# Appendix A. Response of GaAs(001) growth to changed conditions: the half-incorporation limit of As₄

## A.1 Question and conventions

A GaAs(001) layer grows at 1 monolayer per second (ML/s) from a Ga beam and a beam of uncracked As₄ that delivers 1 molecule per surface site per second. Starting from this reference state, one condition is changed at a time:

1. The Ga flux is raised.
2. The As₄ flux is doubled or halved.
3. The As₄ is cracked into As₂ at fixed atomic flux.
4. The substrate is heated.
5. Part of the As₄ released by the surface reaction is trapped again.

How do the growth rate, the incorporated fraction of the arsenic and the coverage of unreacted Ga respond, in sign and in size?

One monolayer contains $N_s$ Ga atoms and $N_s$ As atoms per unit area. The Ga flux $J_{\rm III}$ counts atoms, while $J_4$ and $J_2$ count As₄ and As₂ molecules. The fluxes per site are $g=J_{\rm III}/N_s$, $f_4=J_4/N_s$ and $f_2=J_2/N_s$. The growth rate $G$ in ML/s equals the number of As atoms incorporated per site per second. The incorporation fraction $s$ is the ratio of incorporated to arriving As atoms, so that $s_4=G/(4f_4)$ and $s_2=G/(2f_2)$ for pure beams. Growth is called Ga-limited when $G=g$.

The results hold under four premises.

- **P1.** Every arriving Ga atom sticks and stays. The solid is stoichiometric and does not decompose.
- **P2.** As₄ is incorporated through a single channel: two adsorbed molecules react on Ga sites, four As atoms enter the solid, and one As₄ leaves without returning.
- **P3.** An adsorbed As₂ molecule either desorbs or gives both of its atoms to the solid.
- **P4.** The fluxes are constant and the population of adsorbed arsenic is stationary.

## A.2 The limit from counting

Let $r$ be the rate of pair reactions per site and $d\ge 0$ the rate at which As₄ desorbs unreacted. Each reaction consumes two adsorbed molecules and incorporates four atoms, so

$$f_4=2r+d,\qquad G=4r,\qquad s_4=\frac12\left(1-\frac{d}{f_4}\right)\le\frac12 . \tag{1}$$

The total As₄ flux that leaves the surface is $f_{\rm out}=d+r=f_4-G/4$. For As₂, with reaction rate $r_2$ and desorption rate $d_2$,

$$f_2=r_2+d_2,\qquad G=2r_2,\qquad s_2=1-\frac{d_2}{f_2}\le 1 . \tag{2}$$

An arriving molecule of either kind therefore supplies, on average, at most two atoms to the solid. If the two species react separately in a mixed beam, their contributions add, and the growth rate has the ceiling

$$G\le 2\,(f_4+f_2). \tag{3}$$

Ga-limited growth thus needs at least $J_{\rm III}/2$ molecules of either species. Expressed in atoms, the conditions for pure beams are $4J_4\ge 2J_{\rm III}$ and $2J_2\ge J_{\rm III}$: the minimum atomic flux of As₄ is twice that of As₂.

For a model surface with an assumed site density $N_s$ of 6 × 10¹⁴ cm⁻², the reference Ga flux is 6.0 × 10¹⁴ cm⁻² s⁻¹. The minimum molecular flux is 3.0 × 10¹⁴ cm⁻² s⁻¹. It carries 1.2 × 10¹⁵ atoms cm⁻² s⁻¹ as As₄ and 6.0 × 10¹⁴ atoms cm⁻² s⁻¹ as As₂.

## A.3 A kinetic model and the reference state

The counting leaves $d$ open, and a mean-field model fixes it. Let $\theta$ be the fraction of sites that expose unreacted Ga and $n$ the number of adsorbed As₄ molecules per site. The adsorbed layer is taken to be dilute, so that every arriving molecule enters it. With a residence time $\tau$ and a rate constant $k$, the rates are $d=n/\tau$ and $r=k\theta^2n^2$, with one factor $n$ for each molecule and one factor $\theta$ for the Ga site under it. Each arriving Ga atom adds one exposed Ga, and each incorporated As atom removes one:

$$\frac{dn}{dt}=f_4-\frac{n}{\tau}-2k\theta^2n^2,\qquad \frac{d\theta}{dt}=g-4k\theta^2n^2 . \tag{4}$$

Once $\theta$ reaches 1, excess Ga is assumed to collect in a reservoir that neither blocks sites nor takes up arsenic.

Setting $dn/dt=0$ and eliminating $n$ through $G=4k\theta^2n^2$ gives

$$2f_4=G+\frac{\sqrt{\kappa G}}{\theta},\qquad \kappa=\frac{1}{k\tau^2}. \tag{5}$$

The rate $\kappa$ measures the loss by desorption. Equation (5) is quadratic in $\sqrt G$, and its positive root yields

$$s_4=\frac12\,\frac{w-1}{w+1},\qquad w=\sqrt{1+\frac{8f_4\theta^2}{\kappa}} . \tag{6}$$

This fraction rises with $\theta$ and tends to 1/2 as $\kappa\to0$. The largest growth rate that a given beam sustains, its capacity $C$, is therefore $4f_4s_4$ evaluated at $\theta=1$. For $g>C$ the layer grows at $G=C$ and Ga accumulates at the rate $g-C$.

For $g\le C$ the coverage adjusts until $G=g$. Equation (5) then gives the coverage, and the condition $\theta\le1$ gives the threshold flux $f_c$:

$$\theta=\frac{\sqrt{\kappa g}}{2f_4-g},\qquad f_4\ge f_c=\frac{g+\sqrt{\kappa g}}{2}. \tag{7}$$

The Jacobian of Eqs. (4) has a negative trace and the positive determinant $8k\theta n^2/\tau$, so this steady state is stable against small disturbances.

The model is given an assumed $\kappa$ of 0.04 s⁻¹ at an assumed substrate temperature $T_0$ of 850 K. Every number below that depends on $\kappa$ or on a later assumed parameter belongs to the model and not to GaAs as a material. In the reference state $s_4$ is 0.25, $\theta$ is 0.20 and $f_c$ is 0.60 s⁻¹. The capacity is 1.74 ML/s, below the ceiling of 2 ML/s set by Eq. (3).

## A.4 Responses

### Change 1: more gallium

**Reasoning.** Below the capacity, $G$ follows $g$. The fraction $s_4$ then rises in proportion to $g$, and the outgoing flux loses one As₄ molecule for every four added Ga atoms. The adsorbed population $n=\tau(f_4-g/2)$ falls while the reaction rate rises, so $\theta$ must rise. A tripled Ga flux lies above the ceiling: the growth rate cannot follow, and Ga must accumulate at no less than 1 ML/s.

**Calculation.** Equation (7) gives

$$\frac{\partial\ln\theta}{\partial\ln g}=\frac12+\frac{g}{2f_4-g},$$

which is 1.5 in the reference state, so the coverage rises faster than the Ga flux. Raising $g$ to 1.5 s⁻¹ brings $s_4$ to 0.375 and $\theta$ to 0.49, and lowers $f_{\rm out}$ from 0.750 to 0.625 s⁻¹. Tripling $g$ drives $\theta$ to 1. The growth rate stops at 1.74 ML/s, $s_4$ saturates at 0.434, and Ga accumulates at 1.26 ML/s.

### Change 2: more or less As₄

**Reasoning.** Doubling $f_4$ leaves $G=g$ unchanged, so $s_4$ halves and the whole added flux leaves the surface again. The unreacted part $d=f_4-g/2$ triples, and $n$ triples with it. Since $r=g/4$ fixes the product $\theta n$, the coverage falls to one third.

Halving $f_4$ places the beam at $f_4=g/2$, where Ga-limited growth would require $d=0$. Any unreacted desorption therefore lowers $G$ below $g$, although the beam still carries two As atoms per Ga atom. By Eq. (5) the shortfall is $g-G=\sqrt{\kappa G}$, which is less than $\sqrt{\kappa g}$, or 0.20 ML/s.

**Calculation.** At the doubled flux, $s_4$ is 0.125 and Eq. (7) gives a coverage of 0.067. At the halved flux, Eq. (6) with $\theta=1$ gives an incorporation fraction of 0.410 and a growth rate of 0.819 ML/s. Ga accumulates at 0.181 ML/s, within the predicted bound. The response is asymmetric: the growth rate is independent of $f_4$ above $f_c$ and falls with $f_4$ below it.

### Change 3: cracking the beam

**Reasoning.** Let a fraction $x$ of the original As₄ flux $f_0$ be split into As₂, so that $f_4=(1-x)f_0$ and $f_2=2xf_0$. The atomic flux $4f_0$ is unchanged, but the number of molecules grows by the factor $1+x$. Equation (3) becomes

$$G\le 2(1+x)f_0 , \tag{8}$$

and the minimum atomic flux for Ga-limited growth falls from $2g$ to $2g/(1+x)$. Cracking half of the molecules lowers this minimum by one third, and complete cracking halves it. As long as growth stays Ga-limited, neither $G$ nor the incorporated fraction $g/(4f_0)$ changes. The predicted effect of complete cracking is a doubled ceiling at an unchanged growth rate.

**Calculation.** Let a dilute population $n_2$ of adsorbed As₂ desorb at $d_2=n_2/\tau_2$ and react on two Ga sites at $r_2=k_2\theta^2n_2$. With $\varepsilon=1/(k_2\tau_2)$, Eq. (2) gives for a pure As₂ beam

$$s_2=\frac{\theta^2}{\theta^2+\varepsilon},\qquad C=\frac{2f_2}{1+\varepsilon},\qquad \theta^2=\frac{\varepsilon g}{2f_2-g}, \tag{9}$$

where the last relation holds for $G=g$. The fraction $s_2$ tends to 1 as $\varepsilon\to0$.

For an assumed $\varepsilon$ of 0.1, complete cracking raises the capacity to 3.64 ML/s, a factor of 2.09, and the coverage becomes 0.183. The threshold atomic flux $A_c$, at which $C=g$, is $4f_c$ for As₄ and $g(1+\varepsilon)$ for As₂. Their ratio is

$$\frac{A_c(\mathrm{As_4})}{A_c(\mathrm{As_2})}=2\,\frac{1+\sqrt{\kappa/g}}{1+\varepsilon}. \tag{10}$$

It equals 2.18 in the model and tends to the counting value 2 when both desorption losses vanish.

### Change 4: a hotter substrate

**Reasoning.** Equation (3) contains no rate constant, so the ceiling does not move. Temperature acts through $\kappa$. Take $1/\tau\propto e^{-E_d/k_BT}$ and $k\propto e^{-E_r/k_BT}$ with constant prefactors, where $k_B$ is Boltzmann's constant. Then

$$\kappa(T)=\kappa(T_0)\exp\left[\frac{2E_d-E_r}{k_B}\left(\frac1{T_0}-\frac1T\right)\right]. \tag{11}$$

The desorption energy $E_d$ enters twice because both partners must stay adsorbed in order to react. For $2E_d>E_r$, heating raises the coverage and the threshold and lowers the capacity; for $2E_d<E_r$ the signs reverse. While growth is Ga-limited, $G$ and $s_4$ stay fixed and $\theta\propto\sqrt\kappa$, so that $d\ln\theta/dT=(2E_d-E_r)/(2k_BT^2)$.

With assumed energies $E_d$ of 1.5 eV and $E_r$ of 0.5 eV, the coverage rises by 2.0 % per kelvin at $T_0$. Extrapolating $\ln\theta$ linearly over 50 K predicts a factor of 2.7.

**Calculation.** At 900 K, Eq. (11) raises $\kappa$ by a factor of 6.66 and hence $\theta$ by a factor of 2.58. This is below the linear extrapolation because the slope falls as $1/T^2$. The threshold $f_c$ rises to 0.758 s⁻¹ and the capacity falls to 1.39 ML/s, so growth is still Ga-limited. The coverage reaches 1 when $\kappa=(2f_4-g)^2/g$, which occurs at 939 K. Above this temperature Ga accumulates in the model, although the As₄ flux is twice the counting minimum.

### Change 5: retrapping of the released As₄

**Reasoning.** Relax the last clause of P2, and let the released molecule re-enter the adsorbed layer with probability $p$. A reaction then consumes $2-p$ molecules net, and Eq. (1) is replaced by

$$f_4=(2-p)\,r+d,\qquad s_4\le\frac{1}{2-p}. \tag{12}$$

The limit rises from 1/2 at $p=0$ to 1 at $p=1$. For $p$ equal to 0.5 it is 0.667. In the Ga-limited state $G$ and $s_4$ are unchanged, but $d$ and $n$ grow by a factor of 1.25, and $\theta$ must fall by the same factor.

**Calculation.** With $b=1-p/2$, Eq. (5) becomes $2f_4=bG+\sqrt{\kappa G}/\theta$. It follows that

$$\theta=\frac{\sqrt{\kappa g}}{2f_4-bg},\qquad f_c=\frac{bg+\sqrt{\kappa g}}{2},\qquad C=\frac{2f_4}{b}\,\frac{w_b-1}{w_b+1}, \tag{13}$$

where $w_b=\sqrt{1+8bf_4/\kappa}$. The coverage falls to 0.16, as predicted. The threshold falls to 0.475 s⁻¹, which is below $g/2$. The capacity rises to 2.27 ML/s, and growth at this capacity incorporates a fraction 0.566 of the arsenic. This exceeds 1/2, so the escape of the released molecule is a necessary premise of the half-incorporation limit.

## A.5 Comparison of the changes

The table lists the model's results, with the threshold $A_c$ in As atoms per site per second.

| Condition | $G$ (ML/s) | $s$ | $\theta$ | $C$ (ML/s) | $A_c$ (s⁻¹) |
|---|---|---|---|---|---|
| Reference | 1.00 | 0.250 | 0.200 | 1.74 | 2.40 |
| Ga flux × 1.5 | 1.50 | 0.375 | 0.490 | 1.74 | 3.49 |
| Ga flux tripled | 1.74 | 0.434 | 1 | 1.74 | 6.69 |
| As₄ flux doubled | 1.00 | 0.125 | 0.067 | 3.62 | 2.40 |
| As₄ flux halved | 0.82 | 0.410 | 1 | 0.82 | 2.40 |
| Complete cracking | 1.00 | 0.250 | 0.183 | 3.64 | 1.10 |
| Heating by 50 K | 1.00 | 0.250 | 0.516 | 1.39 | 3.03 |
| Retrapping, $p$ = 0.5 | 1.00 | 0.250 | 0.160 | 2.27 | 1.90 |

In the rows with $\theta<1$, the growth rate equals the Ga flux, and $s$ is the ratio of the Ga flux to the atomic As flux. Cracking, heating and retrapping leave both unchanged and shift the coverage, the capacity and the threshold. In the two rows with $\theta=1$, the arsenic supply sets the growth rate and $s_4$ stays below 1/2, so Ga accumulates while more than half of the arriving arsenic leaves the surface.

A kink in each curve of the growth rate against the supplied As₄ flux $f_0$ marks the threshold where arsenic-limited growth gives way to the Ga-limited plateau, here at a fixed $g$ of 1 s⁻¹. The counting limit for As₄, $G=\min(g,2f_0)$, has its kink at 0.50 s⁻¹; unreacted desorption moves it to 0.60 s⁻¹ at 850 K and to 0.758 s⁻¹ at 900 K. Retrapping with $p$ = 0.5 and complete cracking with $\varepsilon$ = 0.1 reach the plateau before that limit does, at 0.475 and 0.275 s⁻¹ respectively.

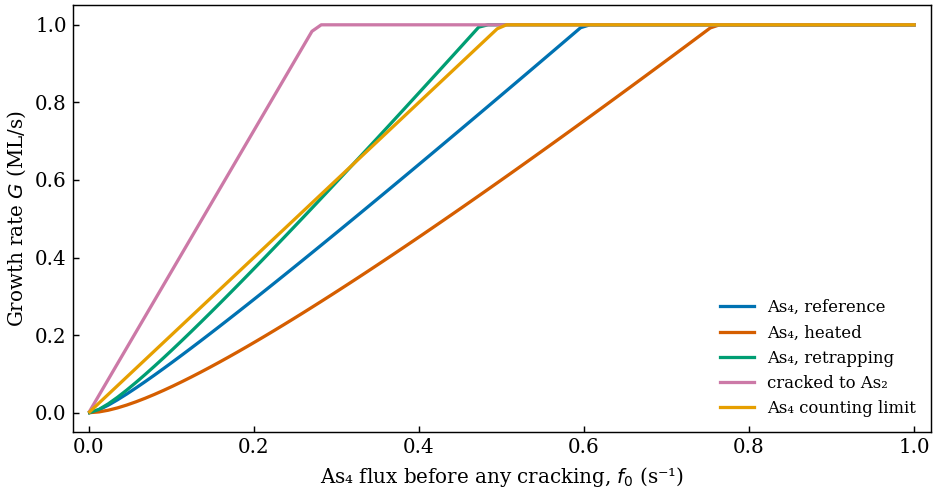

